MAGNETOTRANSPORT EXAMINATION: SOLUTION KEY
Limits and scaling of mobility-spectrum inversion

Problem. A model n-type HgCdTe film conducts through bulk and surface electrons in parallel. Its Hall conductance σ_xy(B) is read from 0 to 10 T, with 0.01 T the lowest nonzero field. Find how finely σ_xy determines the mobility spectrum, and locate the regimes of each parameter.

Premises and conventions. Each group of electrons obeys the classical Drude law with one mobility μ, B is normal to the film, and the conductances of the groups add. All quantities are sheet quantities, and σ_xy is taken positive for electrons. With a reference mobility μ_r, let x = ln(μ/μ_r) and y = −ln(μ_r B). The zero-field conductance between x and x + dx is s(x) dx, with s ≥ 0.

Assumed model parameters:
bulk: μ_b = 10⁵ cm²/(V s), n_b = 2 × 10¹¹ cm⁻²
surface: μ_s = 10⁴ cm²/(V s), n_s = 2 × 10¹² cm⁻²
The two zero-field conductances q n μ are then equal, each G = 0.00320 A/V.

(a) Dimensional analysis

Mobility has the dimension of an inverse field, so μ and B enter through z = μB alone:

σ_xy = ∫ s(x) z/(1 + z²) dx = ∫ s(x) ½ sech(x − y) dx.

With the zero-field conductance of each group held fixed, multiplying every mobility by λ and dividing B by λ leaves σ_xy unchanged. On logarithmic axes this symmetry is a shift, which makes the integral a convolution.

(b) Small and large μB

Division gives two identities:

z/(1 + z²) = z − z³ + z⁵/(1 + z²)
z/(1 + z²) = 1/z − 1/z³ + 1/[z³(1 + z²)].

Let M_p = ∫ s μ^p dx, with the moments used taken as finite. Then

low field: σ_xy ≈ M₁B − M₃B³
high field: σ_xy ≈ M₋₁/B − M₋₃/B³, where M₋₁ = q(n_b + n_s).

For one group the leading forms z and 1/z meet at B = 1/μ. This is 0.100 T for the bulk and 1 T for the surface, so both crossovers lie inside the field range.

At 0.01 T, σ_xy = 3.49 × 10⁻⁴ A/V, and the cubic term removes 0.91 % of the linear one. At 10 T, σ_xy = 3.49 × 10⁻⁴ A/V, and the second term removes 0.91 % of the first. The two values of σ_xy agree because the conductances are equal and the product of the two fields is 1/(μ_b μ_s). The reading at B = 0 is zero for every spectrum with finite M₁ and does not distinguish between such spectra.

(c) Small and large wavenumber k

Define ŝ(k) = ∫ s(x) e^(−ikx) dx, and likewise for σ_xy as a function of y. The kernel transform is

J(k) = ∫ ½ sech(u) e^(−iku) du.

Close the contour along Im u = π. There sech changes sign and the exponential gains the factor e^(πk), while the vertical sides vanish at infinity. The enclosed pole at u = iπ/2 gives

J(1 + e^(πk)) = π e^(πk/2), hence J = (π/2) sech(πk/2).

Inversion therefore multiplies component k by the gain

g(k) = (2/π) cosh(πk/2).

Small k: g ≈ (2/π)(1 + π²k²/8).
Large k: g = (1/π) e^(πk/2) (1 + e^(−πk)).

The leading forms meet at k = (2/π) ln 2 = 0.441, a period of 14.2 in ln μ. The gain there is 5/4 of its value at k = 0.

For spectra restricted to |k| ≤ K, the ratio of largest to smallest gain is cosh(πK/2). By Parseval's theorem this is the condition number in the mean-square norm, and it grows exponentially with K.

(d) Small and large signal-to-threshold ratio

Take the test spectrum s = s₀[1 + a cos(kx)] on the whole x axis, with 0 < a ≤ 1. Its total conductance diverges, but σ_xy converges at every B > 0:

σ_xy = (π s₀/2)[1 + a sech(πk/2) cos(ky)].

Let δ be the smallest ripple amplitude in σ_xy that counts as resolved, and let R = (π s₀/2)/δ. Resolution requires a sech(πk/2) ≥ 1/R. With η = aR ≥ 1, the largest resolved wavenumber and the shortest resolved period in ln μ are

k_c = (2/π) arcosh η, Λ = 2π/k_c = π²/arcosh η.

η just above 1, with ε = η − 1: Λ ≈ [π²/√(2ε)](1 + ε/12).
Large η: Λ ≈ [π²/ln(2η)] [1 + 1/(4η² ln(2η))].

The leading forms meet where √(2(η − 1)) = ln(2η), at η = 1.87. In the large-η regime k_c grows as the logarithm of R. Since cosh(2θ) = 2 cosh²θ − 1, halving Λ requires η to rise to 2η² − 1.

The shortest resolved period falls steeply while η is close to 1 and ever more slowly once η is large. The plot shows Λ against η − 1 on logarithmic axes, together with its two leading forms; no other parameter enters. The full result lies above both forms and follows the higher one on each side of their crossing at η − 1 = 0.870.

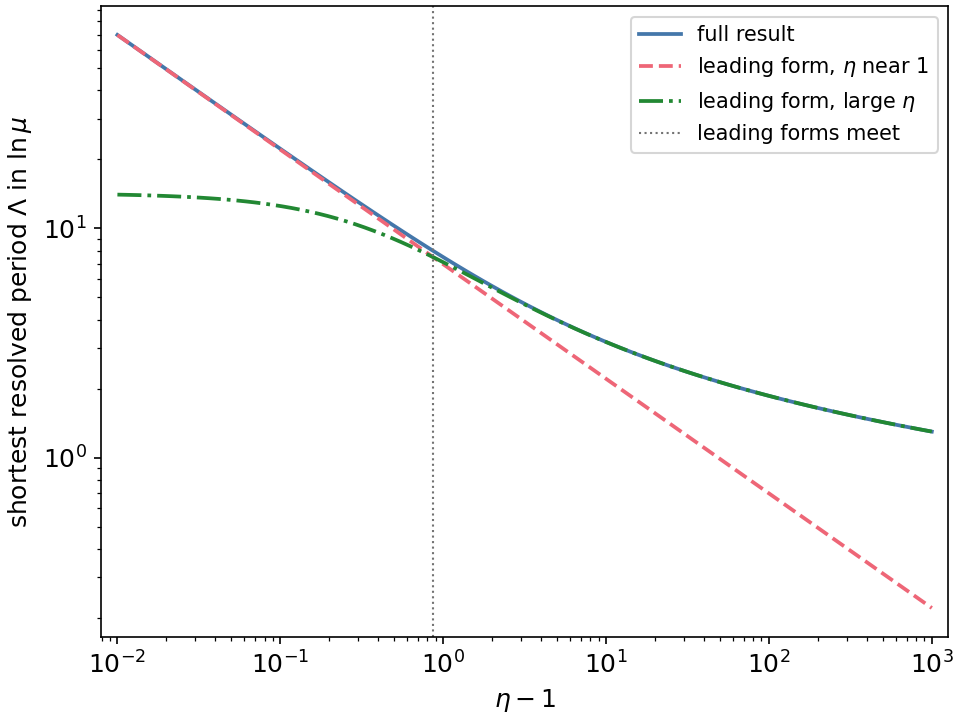

For a = 1 and three assumed values of R:

R | k_c | Λ | mobility ratio e^Λ
100 | 3.37 | 1.86 | 6.44
10000 | 6.30 | 0.997 | 2.71
1000000 | 9.24 | 0.680 | 1.97

A ripple with adjacent maxima at μ_s and μ_b has period Δ = ln(μ_b/μ_s) = 2.30. It needs η = cosh(π²/Δ) = 36.4; half that period needs η = 2640.

(e) Finite field range

The relative ripple amplitude a sech(πk/2) does not depend on B. A ripple with k > k_c therefore stays below threshold at every field in the range.

The nonzero readings span W = ln(B_max/B_min) = 6.91. One full period fits if its length is at most W. Setting Λ = W gives the crossover η = cosh(π²/W) = 2.21. Below it, no resolvable ripple completes a period within the range; above it, the shortest resolved period Λ is less than W.

(f) Small and large separation of two known lines

Now suppose it is known that s consists of two equal lines at x = ±Δ/2, with known total conductance and known centre. Compared with a single line of the same total at x = 0, the signal at y = 0 is lower by the fraction

d = 1 − sech(Δ/2).

Small Δ: d ≈ (Δ²/8)(1 − 5Δ²/48).
Large Δ: d ≈ 1 − 2 exp(−Δ/2) [1 − exp(−Δ)].

Let P be the single-line signal at y = 0 divided by the smallest resolved change. Setting d = 1/P gives

Δ_min = 2 arcosh[P/(P − 1)] ≈ √(8/P) [1 + 5/(12P)] for large P.

At P = 100 this is a mobility ratio of 1.33, against 6.44 for the ripple at R = 100. The logarithmic law of part (d) thus belongs to ripples in a free spectrum; knowledge of the line form replaces it by a power law.

The midpoint changes from a maximum to a minimum of σ_xy against ln B where the second derivative of sech vanishes. This occurs at cosh(Δ/2) = √2, or μ_b/μ_s = 3 + 2√2 = 5.83. The model film's ratio of 10 exceeds this value, so σ_xy has a local minimum at B = 1/√(μ_b μ_s) = 0.316 T, with a maximum on each side.

Final result

g(k) = (2/π) cosh(πk/2) and Λ = π²/arcosh(aR).

These hold for classical Drude electrons of one sign and the resolution criterion of part (d). The inversion gain grows exponentially with k, and the resolved wavenumber grows logarithmically with R at large aR.